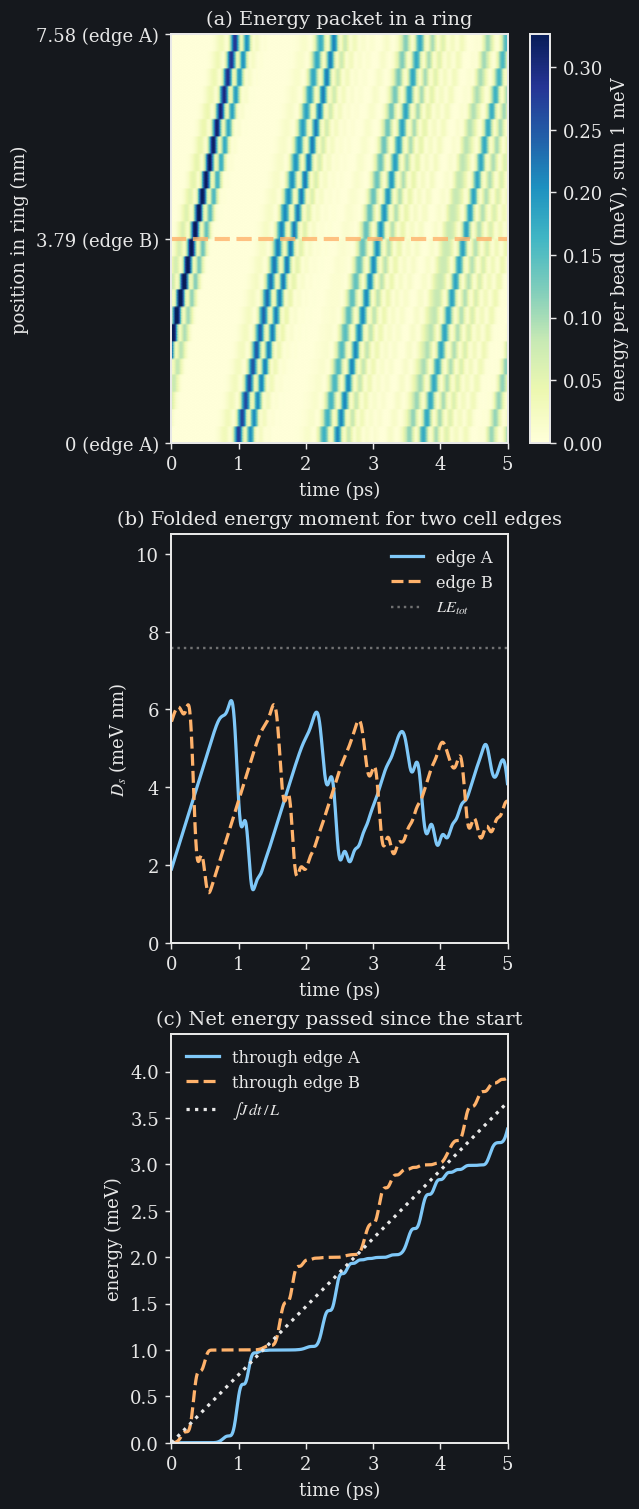

**Examiner:** This is a computed ring of 24 beads joined by ideal springs, carrying 1 meV in one packet. Follow the packet in panel (a).

**Student:** The dark stripes climb, leave through the top at about 1 ps and re-enter at the bottom. Top and bottom are the same place, edge A.

**Examiner:** Panel (b) multiplies each bead's energy by its distance above a chosen edge and adds everything up. How fast is the packet?

**Student:** The blue curve climbs from 1.9 to about 4.7 meV nm in the first 0.5 ps. That is 5.6 meV nm/ps. Divided by 1 meV, it gives 5.6 nm/ps.

**Examiner:** Then blue falls from 6.2 at 0.9 ps to 1.4 at 1.2 ps. How much energy crossed edge A in that time?

**Student:** Energy that crosses has its distance reset from 7.58 nm to zero. The fall is 4.8 meV nm, so 4.8/7.58, about 0.63 meV.

**Examiner:** Check that against the blue curve in panel (c), between the same two times.

**Student:** It climbs almost a whole step there, clearly more than 0.63 meV. So I've lost some energy.

**Examiner:** Look at the orange curve in (b) during blue's fall.

**Student:** It is rising steadily. Of course: the packet keeps moving forward while it crosses edge A. In 0.3 ps that motion adds 5.6 × 0.3 = 1.7 meV nm, which hides part of the reset. The resets total 4.8 + 1.7 = 6.5 meV nm, and 6.5/7.58 is about 0.86 meV. That fits the step.

**Examiner:** Good. Later the swings in (b) shrink. Is the heat current dying?

**Student:** The dotted line in (c) is the energy passed, averaged over all planes of the ring. Its slope is the current divided by the ring's length, and it stays straight. So the current is constant.

**Examiner:** Then what shrinks the swings?

**Student:** In (a) the stripes grow paler and a faint train spreads behind them. In a chain of beads, shorter waves travel more slowly, so the packet stretches. Some of its energy is then still approaching the edge while some has already been reset, and the rise and the fall partly cancel.

**Examiner:** And why does nothing weaken the current itself?

**Student:** With ideal springs the waves pass through one another without exchanging energy. Each keeps its energy and its speed. A real crystal's bonds aren't ideal, so its waves would scatter.

**Examiner:** Last question. How many laps has the energy made, on average, by 5 ps?

**Student:** One lap of the whole packet carries 1 meV through every plane. So I read the height of the dotted line at the right-hand border: its value in meV is the number of laps.